# Finding the ripple rotation angle from four gratings

**Student:** I have amplitude readings for silicon under 30 keV Ga⁺ and am supposed to get the depth and width of the energy deposit. Surely the unknown surface relaxation ruins that?

**Lecturer:** It cancels if you compare two directions. The readings below are made for this exercise. Shallow sinusoidal gratings of period 1000 nm were eroded by 500 nm, measured along the mean surface normal. $M$ is final amplitude divided by initial amplitude. The index $x$ means a wavevector along the projected beam, $y$ one across it, and $\theta$ is measured from the mean normal.

| $\theta$ (degrees) | $M_x$ | $M_y$ |
|---|---|---|
| 30 | 1.310 | 1.183 |
| 65 | 0.672 | 1.085 |

Each $M$ has an independent relative standard error of 1 percent. At equal beam flux, the flat surface recedes 1.95 times as fast at the second angle as at the first.

**Student:** Which model connects these to a depth?

**Lecturer:** The Bradley–Harper model with equal widths. Each ion deposits its energy $\varepsilon$ in a spherical Gaussian of width $\sigma$, centred a distance $a$ along its path below the entry point. The local recession speed is $\Lambda$ times the power density deposited at the surface. We assume small slopes, no shadowing and no redeposition, and keep erosion terms up to second derivatives of the height. Relaxation damps a grating at a rate $r(q)$ that depends on $q=|\mathbf q|$ alone.

Put the origin at a surface point, with $Z$ outward and the beam travelling along $(\sin\theta,0,-\cos\theta)$. Nearby, $Z=\tfrac12(\kappa_xx^2+\kappa_yy^2)$, so $\kappa>0$ in a trough. For beam flux $J$, the recession speed is

$$v=\frac{\Lambda J\varepsilon}{(2\pi)^{3/2}\sigma^3}\iint(\cos\theta+\kappa_xx\sin\theta)\,e^{-[(x+a\sin\theta)^2+y^2+(Z-a\cos\theta)^2]/2\sigma^2}\,dx\,dy .$$

**Student:** The curvature appears twice. Can't I drop the one in the flux?

**Lecturer:** No, both are first order. The exponential contributes a factor $1+aZ\cos\theta/\sigma^2$. The Gaussian averages are $\langle x\rangle=-a\sin\theta$, $\langle x^2\rangle=\sigma^2+a^2\sin^2\theta$ and $\langle y^2\rangle=\sigma^2$. Hence

$$v=V\left[\cos\theta+a(g_x\kappa_x+g_y\kappa_y)\right],\qquad V=\frac{\Lambda J\varepsilon}{\sqrt{2\pi}\,\sigma}e^{-a^2\cos^2\theta/2\sigma^2},$$

$$g_x=-\sin^2\theta+\tfrac12\cos^2\theta\left(1+\frac{a^2}{\sigma^2}\sin^2\theta\right),\qquad g_y=\tfrac12\cos^2\theta .$$

The flux term supplies $-\sin^2\theta$. For a height mode, $\kappa_x=-q_x^2h$ and $\kappa_y=-q_y^2h$. Since $\partial h/\partial t=-v$ to this order, its amplitude grows at the rate

$$\omega=Va(g_xq_x^2+g_yq_y^2)-r(q).$$

The slope dependence of $v$ makes the mode drift and leaves this rate unchanged.

**Student:** Couldn't the fastest ripple point diagonally?

**Lecturer:** At fixed $q$, let $\phi$ be the angle between wavevector and projected beam. The erosion part is $Vaq^2(g_x\cos^2\phi+g_y\sin^2\phi)$, which is linear in $\cos^2\phi$. When $g_x\ne g_y$, its maximum is therefore on an axis. The choice depends on

$$g_x-g_y=\sin^2\theta\left(\frac{a^2}{2\sigma^2}\cos^2\theta-1\right).$$

For oblique incidence, $0<\theta<90^\circ$, the wavevector lies along the projected beam if $\cos\theta>\sqrt2\,\sigma/a$ and across it if $\cos\theta<\sqrt2\,\sigma/a$. If $a\le\sqrt2\,\sigma$, it lies across the beam at every oblique angle.

**Student:** Then maybe there is no rotation here at all.

**Lecturer:** Ask the data. The eroded depth is $d=Vt\cos\theta$, so the unknown $r(q)$ drops out of

$$L=\ln\frac{M_x}{M_y}=\frac{aq^2d}{\cos\theta}(g_x-g_y).$$

The readings give $L_1=$ 0.102 and $L_2=$ −0.479, each with standard error $\sqrt2\,\delta=$ 0.0141, where $\delta$ is the relative error of one $M$. The model with $a\le\sqrt2\,\sigma$ requires a negative $L$ at both angles, whereas $L_1$ is positive by 7.2 standard errors.

**Student:** Two unknowns and a trigonometric mess. Do I need a fitting program?

**Lecturer:** Rescale the readings and the mess becomes a straight line in $b=\cos^2\theta$:

$$Y=\frac{L\cos\theta}{dq^2\sin^2\theta}=Pb-a,\qquad P=\frac{a^3}{2\sigma^2}.$$

With $D=b_1-b_2$,

$$P=\frac{Y_1-Y_2}{D},\qquad a=\frac{b_2Y_1-b_1Y_2}{D},\qquad \sigma=\sqrt{\frac{a^3}{2P}} .$$

Here $Y_1=$ 17.9 nm and $Y_2=$ −12.5 nm. They give $a=$ 22.0 nm and $\sigma=$ 10.0 nm. The line crosses zero at

$$u=\cos^2\theta_c=\frac aP=\frac{2\sigma^2}{a^2},$$

so $u=$ 0.413 and $\theta_c=$ 50.0 degrees.

**Student:** But at the larger angle the $x$ grating decays. How can you speak of ripples there?

**Lecturer:** The $y$ grating grows: its $M_y$ exceeds 1. Rotation compares the two rates; it doesn't require both to be positive.

The erosion coefficients $g_x$ and $g_y$ are plotted here against $\theta$, with $a/\sigma$ held at the inferred value 2.20. At oblique incidence $g_x$ is the larger below $\theta_c=$ 50.0 degrees and $g_y$ the larger above it. Beyond the crossing $g_x$ changes sign, while $g_y$ stays positive and falls to zero only at grazing incidence.

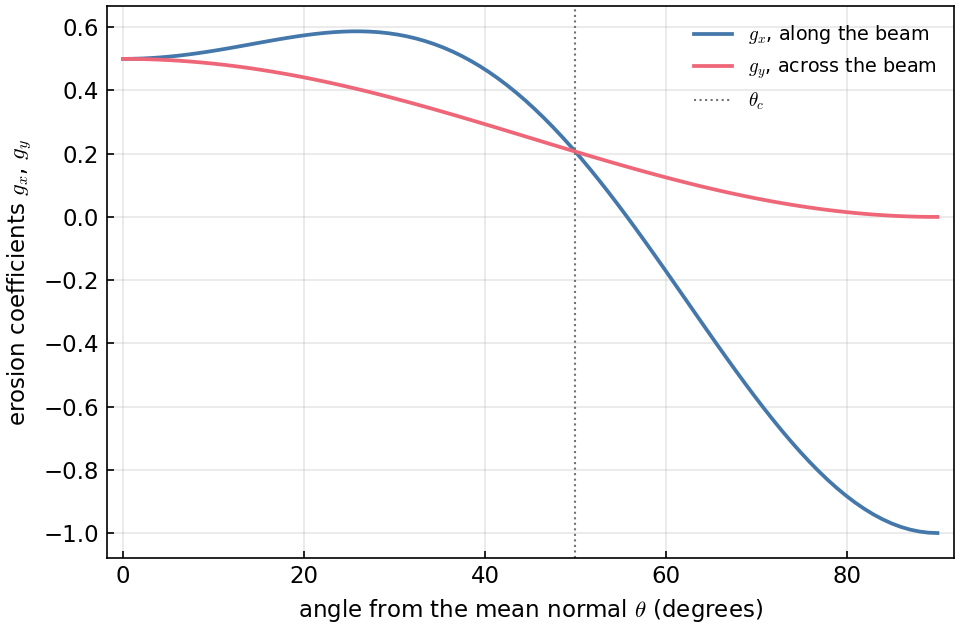

**Student:** Fine. For the error of $\sigma$, I write $\sigma=a\sqrt{u/2}$ and add the relative errors of $a$ and $\sqrt u$ in quadrature.

**Lecturer:** That treats $a$ and $u$ as independent, yet both come from the same $Y_1$ and $Y_2$. Go back to the independent readings. Taking the angles, $d$ and $q$ as exact for now,

$$s_i=\frac{\sqrt2\,\delta\cos\theta_i}{dq^2\sin^2\theta_i}$$

is the standard error of $Y_i$. First-order propagation gives

$$s_a=\frac{\sqrt{b_2^2s_1^2+b_1^2s_2^2}}{D},\qquad
s_u=\frac{D\sqrt{Y_2^2s_1^2+Y_1^2s_2^2}}{(Y_1-Y_2)^2}.$$

For the width, differentiate $\ln\sigma=\tfrac32\ln a-\tfrac12\ln P-\tfrac12\ln2$:

$$s_\sigma=\frac{\sigma}{D}\sqrt{\left(\frac{3b_2}{2a}-\frac1{2P}\right)^2s_1^2+\left(\frac{3b_1}{2a}-\frac1{2P}\right)^2s_2^2}.$$

Finally, $du=-2\sin\theta_c\cos\theta_c\,d\theta_c$ gives $s_\theta=s_u/[2\sqrt{u(1-u)}]$ in radians.

| Inferred quantity | Value | Standard error |
|---|---|---|
| $a$ (nm) | 22.0 | 0.9 |
| $\sigma$ (nm) | 10.0 | 0.3 |
| $\theta_c$ (degrees) | 50.0 | 1.1 |

Your quadrature would have assigned $\sigma$ an error of 0.5 nm, which is too large for these readings.

**Student:** And if the depth gauge is miscalibrated? That error hits both angles.

**Lecturer:** Then both $Y_i$ scale as $1/d$. So do $a$ and $\sigma$: a small relative error $\eta$ in $d$ shifts both by $-\eta$ to first order. Their ratio, and with it $\theta_c$, stays put.

**Student:** Two readings and two parameters will fit any straight line. What tests the model?

**Lecturer:** The recession ratio, which we haven't used. On a flat surface $v=V\cos\theta$, and $a^2/(2\sigma^2)=1/u$, so

$$\frac{v_2}{v_1}=\frac{\cos\theta_2}{\cos\theta_1}\,e^{D/u}.$$

The gratings predict 1.94. Because $d\ln(v_2/v_1)=-(D/u^2)\,du$, the standard error of the prediction is 0.13. The reading 1.95 lies within that error, so this independent reading agrees with the inferred ratio $a/\sigma$.

**Student:** So below 50.0 degrees the model's ripple wavevector follows the projected beam, and above it turns across.

**Lecturer:** Yes, with the standard error in the table attached to that angle.